# Coupling factor of a piezoelectric bimorph in pure bending

**Result.** For a symmetric bimorph of two equal piezoelectric layers, with electrodes on the layer faces,

$$k_{\rm eff}^2=\tfrac34\,k_{31}^2 .$$

I derive it first from the capacitances at free and at blocked curvature, then from the work done in a closed cycle.

## Geometry and conventions

Each layer has thickness $h$, length $L$, width $b$ and electrode area $\Sigma=bL$. The bond is at $z=0$, and the layers fill $-h<z<0$ and $0<z<h$. Electrodes and bond have no thickness and no stiffness. Both layers are poled along $+z$. The central electrode is at voltage $V$ and the two outer ones are grounded, so the mean field is $+V/h$ in the upper layer and $-V/h$ in the lower.

I take the axial stress $T_1$ as the only nonzero stress and $E_3$ as the only nonzero field. With $s=s_{11}^E$, $d=d_{31}$ and $\varepsilon=\varepsilon_{33}^T$, the linear law is

$$S_1=sT_1+dE_3,\qquad D_3=dT_1+\varepsilon E_3,\qquad k^2\equiv k_{31}^2=\frac{d^2}{s\varepsilon}<1 .$$

Solving for stress and displacement at given strain and field gives

$$T_1=\frac{S_1-dE_3}{s},\qquad D_3=\frac ds S_1+\varepsilon^S E_3,\qquad \varepsilon^S=\varepsilon(1-k^2).$$

Here $\varepsilon^S$ is the permittivity at blocked axial strain, with the lateral stresses still zero.

In pure bending nothing varies along the beam, and the strain is $S_1=\kappa z$, with $\kappa>0$ when the upper layer is stretched. The layers hold no free charge, so Gauss's law gives $dD_3/dz=0$ inside each. I write $D_3=D$ in the upper layer and $D_3=-D$ in the lower. Strain and field are then odd in $z$, hence so is $T_1$, and the net axial force vanishes. The charge on the central electrode is $Q=2\Sigma D$. The reference capacitance is $C_0=2\Sigma\varepsilon/h$.

## Route 1: two capacitances

I define the coupling factor here by

$$k_{\rm eff}^2=1-\frac{C_b}{C_f},$$

where $C_b=Q/V$ at $\kappa=0$ (blocked) and $C_f=Q/V$ at zero bending moment (free).

**Field.** In the upper layer the displacement is constant while the strain grows with $z$, so the field must vary:

$$E_3(z)=\frac{1}{\varepsilon^S}\left(D-\frac{d\kappa z}{s}\right).$$

Its integral from $0$ to $h$ is the voltage:

$$V=\frac{1}{\varepsilon^S}\left(Dh-\frac{d\kappa}{s}\frac{h^2}{2}\right)
\quad\Longrightarrow\quad
D=\varepsilon^S\frac Vh+\frac{d\kappa}{s}\frac h2.$$

Putting this $D$ back, I get

$$E_3(z)=\frac Vh-\frac{d\kappa}{s\varepsilon^S}\left(z-\frac h2\right).$$

**Moment.** Since $T_1z$ is even in $z$, the two layers contribute equally:

$$M=2b\int_0^h T_1z\,dz=\frac{2b}{s}\int_0^h\left(\kappa z-dE_3\right)z\,dz .$$

The integrals needed are $\int_0^h z^2dz=h^3/3$, $\int_0^h z\,dz=h^2/2$ and $\int_0^h(z-h/2)z\,dz=h^3/12$. With $d^2/(s\varepsilon^S)=k^2/(1-k^2)$,

$$M=\frac{2b}{s}\left[\frac{\kappa h^3}{3}+\frac{k^2}{1-k^2}\frac{\kappa h^3}{12}-\frac{dVh}{2}\right]
=\frac{2b}{s}\left[\frac{\kappa h^3}{12}\,\frac{4-3k^2}{1-k^2}-\frac{dVh}{2}\right].$$

The second term in the first bracket comes from the variation of the field through the layer. It stiffens the beam even at $V=0$.

**Blocked curvature.** With $\kappa=0$, $D=\varepsilon^SV/h$, and

$$C_b=C_0(1-k^2).$$

**Free curvature.** With $M=0$,

$$\kappa_f=\frac{6dV}{h^2}\,\frac{1-k^2}{4-3k^2}.$$

I insert this in the expression for $D$ and use $d^2/s=\varepsilon k^2$:

$$D=\frac{\varepsilon(1-k^2)V}{h}\left[1+\frac{3k^2}{4-3k^2}\right]
=\frac{\varepsilon V}{h}\,\frac{4(1-k^2)}{4-3k^2}.$$

Therefore

$$C_f=C_0\,\frac{4(1-k^2)}{4-3k^2},\qquad
k_{\rm eff}^2=1-\frac{4-3k^2}{4}=\frac34k^2 .$$

## Route 2: work in a closed cycle

Now I define the coupling factor as the electrical work delivered divided by the mechanical work supplied, in this slow, lossless cycle:

1. bend the beam with the electrodes shorted;
2. open the circuit and remove the moment;
3. discharge the electrodes through a load at zero moment.

**Energy function.** For the linear law the energy density is $u=\tfrac12T_1S_1+\tfrac12E_3D_3$. Eliminating $T_1$ and then $E_3$,

$$u=\frac12\frac{S_1^2}{s}+\frac{\varepsilon^SE_3^2}{2}
=\frac12\frac{S_1^2}{s}+\frac{1}{2\varepsilon^S}\left(D_3-\frac ds S_1\right)^2 .$$

I set $S_1=\kappa z$ and $D_3=Q/(2\Sigma)$ in the upper layer, integrate over its volume and double. The result is a quadratic form in two variables:

$$U(\kappa,Q)=\frac K2\kappa^2-\Gamma\kappa Q+\frac12\frac{Q^2}{C},$$

$$K=\frac{2\Sigma h^3}{3s(1-k^2)},\qquad
\Gamma=\frac12\frac{dh^2}{s\varepsilon(1-k^2)},\qquad
C=\frac{2\Sigma\varepsilon(1-k^2)}{h}.$$

In $K$, the two contributions to the $\kappa^2$ term combine through $1+k^2/(1-k^2)=1/(1-k^2)$.

The external moment does work $LM\,d\kappa$ and the source does work $V\,dQ$. Hence

$$LM=\frac{\partial U}{\partial\kappa}=K\kappa-\Gamma Q,\qquad
V=\frac{\partial U}{\partial Q}=\frac QC-\Gamma\kappa .$$

I abbreviate $r=\Gamma^2C/K$.

**Step 1, shorted loading.** $V=0$ gives $Q=C\Gamma\kappa$, so $LM=K(1-r)\kappa$. Bending to $\kappa_1$ costs

$$W_{\rm in}=\frac K2(1-r)\kappa_1^2,$$

and leaves the charge $Q_1=C\Gamma\kappa_1$.

**Step 2, open unloading.** At fixed $Q_1$ the moment vanishes at $\kappa_2=\Gamma Q_1/K=r\kappa_1$. On the way there $LM=K(\kappa-\kappa_2)$, and the beam returns

$$W_{\rm back}=\frac K2(\kappa_1-\kappa_2)^2=\frac K2(1-r)^2\kappa_1^2 .$$

**Step 3, discharge at zero moment.** Now $\kappa=\Gamma Q/K$, so $V=(1-r)Q/C$. As the charge falls from $Q_1$ to zero, the load receives

$$W_{\rm el}=\frac{1-r}{2}\frac{Q_1^2}{C}=\frac K2\,r(1-r)\kappa_1^2 .$$

The beam ends flat and uncharged, and the balance $W_{\rm in}-W_{\rm back}=W_{\rm el}$ closes. The coupling factor is

$$k_{\rm eff}^2=\frac{W_{\rm el}}{W_{\rm in}}=r .$$

**Evaluation.** Inserting the three coefficients,

$$r=\frac{h^4d^2}{4s^2\varepsilon^2(1-k^2)^2}\cdot\frac{2\Sigma\varepsilon(1-k^2)}{h}\cdot\frac{3s(1-k^2)}{2\Sigma h^3}
=\frac34\,\frac{d^2}{s\varepsilon}=\frac34k^2 .$$

The two definitions agree: $V=(1-r)Q/C$ at zero moment means $C_f=C/(1-r)$, while $\kappa=0$ gives $C_b=C$, so $1-C_b/C_f=r$.

**Origin of the factor 3/4.** If I replace the strain $\kappa z$ in the upper layer by $\kappa f(z)$, and the strain in the lower layer by its odd continuation, the same integration gives

$$r=k^2\,\frac{\left(\int_0^h f\,dz\right)^2}{h\int_0^h f^2\,dz}.$$

For $f=z$ the fraction is $(h^2/2)^2/(h\cdot h^3/3)=3/4$. For constant $f$ it is 1. The uniform displacement couples to the mean strain of a layer, while the elastic energy depends on its mean square.

## Numbers for a model bimorph

I take a model lead zirconate titanate bimorph with an assumed $k_{31}=$ 0.34. The results below belong to this model.

| Quantity | Value |
|---|---|
| $C_b/C_0$ | 0.8844 |
| $C_f/C_0$ | 0.9684 |
| $k_{\rm eff}^2$ | 0.08670 |
| $k_{\rm eff}$ | 0.2944 |

In the cycle of Route 2, each joule of mechanical work supplied in step 1 yields 86.7 mJ of electrical work in step 3. The beam returns the rest mechanically in step 2.

## What each route assumes

**Both routes** assume the linear law, a single stress component, strain proportional to $z$, equal layers, ideal electrodes and bond, and no free charge inside the layers. The last premise makes $D_3$ uniform in each layer and lets $E_3$ vary.

**Route 1** adds the balance of moments and the definition of coupling by two capacitances. It needs the field and stress profiles, and it follows no energy through a cycle.

**Route 2** adds a lossless, slow cycle and the definition of coupling by work. It needs the energy as a function of $\kappa$ and $Q$, and it solves for no stress profile.

**If the field is prescribed as uniform instead.** Suppose $E_3=V/h$ throughout the upper layer and $-V/h$ throughout the lower. Then $D_3=d\kappa z/s+\varepsilon^SV/h$ in the upper layer, and Gauss's law demands a free charge density $d\kappa/s$ there. This contradicts the charge-free premise whenever $d\kappa\ne0$, so it defines a different, constrained model. The charge conjugate to $V$ in that model is $2\Sigma\bar D$, where $\bar D$ is the mean of $D_3$ over the upper layer. The moment loses its field-variation term:

$$M=\frac{2b}{s}\left[\frac{\kappa h^3}{3}-\frac{dVh}{2}\right],\qquad
\kappa_f=\frac32\frac{dV}{h^2}.$$

The mean displacement at free curvature is $\bar D=(\varepsilon V/h)(1-k^2+\tfrac34k^2)$. The constrained capacitances and coupling are therefore

$$C_f^{\rm u}=C_0\left(1-\frac{k^2}{4}\right),\qquad
C_b^{\rm u}=C_0(1-k^2),\qquad
(k_{\rm eff}^{\rm u})^2=\frac{3k^2}{4-k^2}.$$

This exceeds $\tfrac34k^2$ by the factor $4/(4-k^2)$. For the assumed $k_{31}$ it gives 0.08928 in place of 0.08670. For charge-free layers with electrodes on their faces, the coupling factor is

$$k_{\rm eff}^2=\tfrac34k_{31}^2,\qquad k_{\rm eff}=\tfrac{\sqrt3}{2}\,|k_{31}| .$$

The squared coupling factor of the bimorph is plotted against $k_{31}$ for charge-free layers and for the constrained model with a prescribed uniform field. The two curves nearly coincide at small $k_{31}$ and separate as it grows, with the uniform-field curve above. The vertical line marks the assumed $k_{31}=$ 0.34, where the difference is still small.

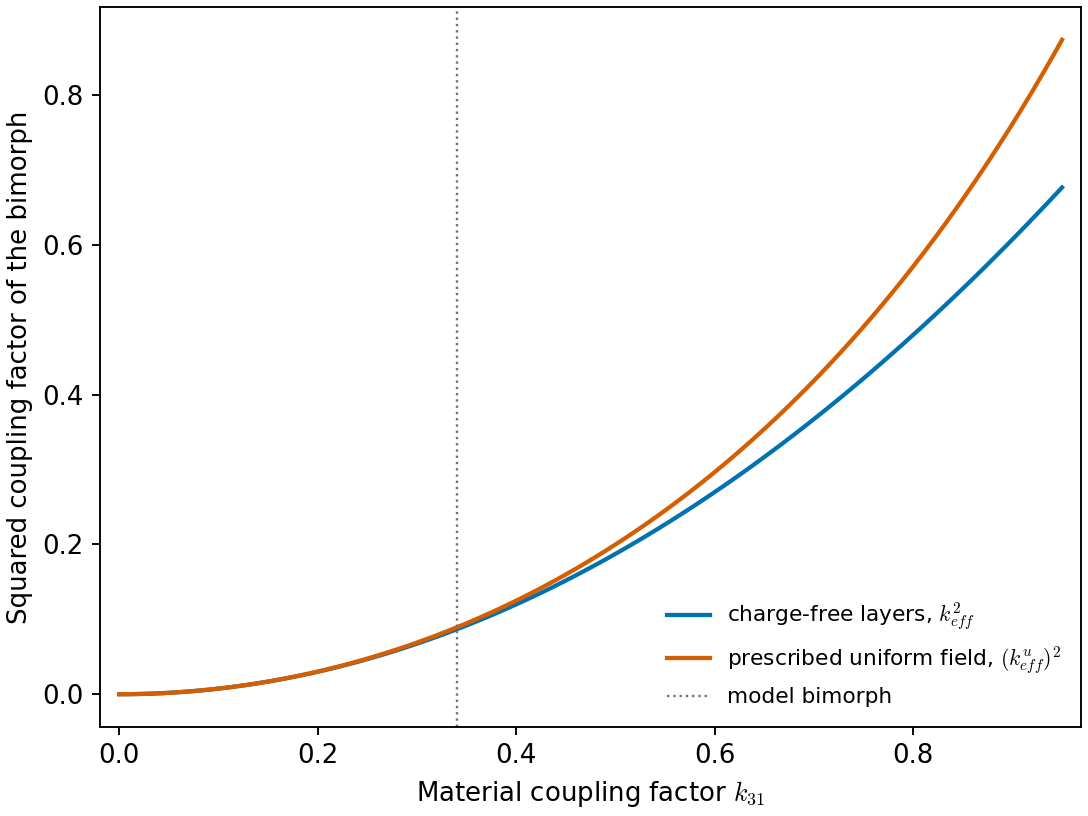

